# Appendix: Limits and scaling of the direct ring sum

## Ring equation

We use atomic units and real canonical spin orbitals, with $i,j$ occupied and $a,b$ empty in the Fermi vacuum. Keeping only direct rings in the coupled-cluster doubles equation gives

$$B+At+tA+tBt=0,\qquad E_c=\tfrac12\operatorname{Tr}(Bt),$$

where $A=D+K$, $B=K$, $D_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}$ and $K_{ia,jb}=\langle ij|ab\rangle=\langle ib|aj\rangle$. We assume positive gaps; the Coulomb matrix $K$ is positive semidefinite.

The direct random-phase approximation (RPA),

$$AX+BY=X\omega,\qquad BX+AY=-Y\omega,$$

then has a diagonal matrix $\omega$ of positive frequencies, whose squares are the eigenvalues of $D^{1/2}(A+B)D^{1/2}$. The normalization $X^TX-Y^TY=1$ makes $X$ invertible. Setting $t=YX^{-1}$ gives $A+Bt=X\omega X^{-1}$ and $B+At=-t(A+Bt)$. The second relation is the ring equation; the trace of the first yields

$$E_c=\tfrac12\operatorname{Tr}(\omega-A).$$

## Coupling strength

Scaling $D$ and $K$ together leaves $t$ unchanged and scales $E_c$ linearly. For a single gap $\Delta$, each eigenvalue $\kappa$ of $K$ therefore contributes $\Delta f(x)$, with $x=\kappa/\Delta$. From $x+2(1+x)t+xt^2=0$,

$$t=\frac{1-\sqrt{1+2x}}{1+\sqrt{1+2x}},\qquad f=\tfrac12\left(\sqrt{1+2x}-1-x\right).$$

Expanding the root gives

$$f=\begin{cases}-x^2/4+x^3/4+O(x^4),&x\ll1,\\ -x/2+\sqrt{x/2}-1/2+O(x^{-1/2}),&x\gg1.\end{cases}$$

The leading terms cross at $x=2$. The branch point at $x=-1/2$ limits the perturbation series to the convergence radius $1/2$. As the gap closes at fixed $\kappa>0$, the second-order energy $-\kappa^2/4\Delta$ diverges, whereas the ring sum tends to $-\kappa/2$ and $t\to-1$.

The coupling $x$ is varied at fixed gap $\Delta$ in the plot, which compares the ring sum $-f$ with its leading terms $x^2/4$ and $x/2$ on logarithmic axes. The ring sum stays below both and turns from quadratic to linear growth in a broad region around their crossing at $x=2$. It passes smoothly through $x=1/2$, beyond which the perturbation series diverges.

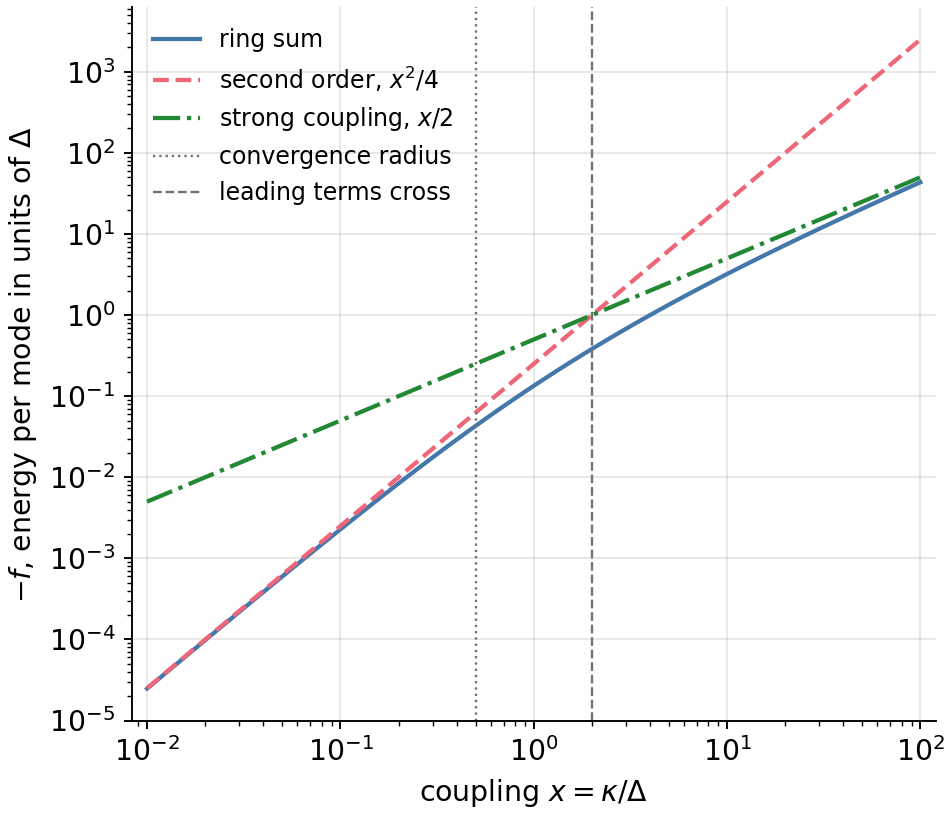

## Two distant atoms

Model each Na atom by one s electron and three p orbitals of the same spin, with gap $\Delta$, transition dipole $d$ and on-site element $K_{ia,ia}=k$. Here $k$ is a self-interaction, since the antisymmetrized element $\langle ii\Vert aa\rangle$ vanishes. Assume nonoverlapping atoms at distance $R$, coupled as point dipoles.

The eigenvalues of $K$ are $k\pm\eta d^2/R^3$, with $\eta=1,1,-2$ for the three directions. Henceforth $x=k/\Delta$. Define the atomic RPA frequency, the static polarizability and a second dimensionless parameter:

$$\Omega=\Delta\sqrt{1+2x},\qquad \alpha=\frac{2d^2}{\Delta+2k},\qquad u=\frac{\alpha}{R^3}.$$

Since $\operatorname{Tr}A$ is independent of $R$, subtracting the separated atoms leaves

$$E_{\rm int}=\frac\Omega2\sum_\eta\left(\sqrt{1+\eta u}+\sqrt{1-\eta u}-2\right).$$

**Large distance.** With $\sum\eta^2=6$ and $\sum\eta^4=18$,

$$E_{\rm int}=-\frac{C_6}{R^6}\left[1+\frac{15}{16}u^2+O(u^4)\right],\qquad C_6=\frac34\Omega\alpha^2=\frac{3d^4/\Delta}{(1+2x)^{3/2}}.$$

On-site rings thus multiply the second-order coefficient $3d^4/\Delta$ by $1-3x+O(x^2)$ for small $x$, and by $(2x)^{-3/2}[1-3/(4x)+O(x^{-2})]$ for large $x$. The leading terms cross at $x=1/2$.

**Small distance.** The lowest frequency, $\Omega\sqrt{1-2u}$, vanishes at $R_c=(2\alpha)^{1/3}$, which bounds the convergence of the expansion in $u$. Positive semidefiniteness of $K$, however, requires

$$R\ge R_+=(2d^2/k)^{1/3}=R_c\left(1+\frac1{2x}\right)^{1/3}>R_c.$$

The expansion therefore converges wherever the premises hold.

## Model numbers

Assume $\Delta=2$ eV, $d=2.5$ atomic units and the three values of $k$ below; the results are the model's. The second-order coefficient is 1590 $E_ha_0^6$, and $E_{\rm int}$ is evaluated at $R=20\,a_0$.

| $k$ (eV) | $x$ | $\alpha$ ($a_0^3$) | $C_6$ ($E_ha_0^6$) | $R_+$ ($a_0$) | $E_{\rm int}$ (meV) |
|---|---|---|---|---|---|
| 0.2 | 0.10 | 142 | 1210 | 11.9 | −0.516 |
| 0.6 | 0.30 | 106 | 788 | 8.28 | −0.335 |
| 1.5 | 0.75 | 68.0 | 403 | 6.10 | −0.172 |

The relative correction $15u^2/16$ is largest in the first row, at 2.9 × 10⁻⁴. In the last row $x>1/2$: the order-by-order series for $C_6$ diverges, while the ring sum remains finite.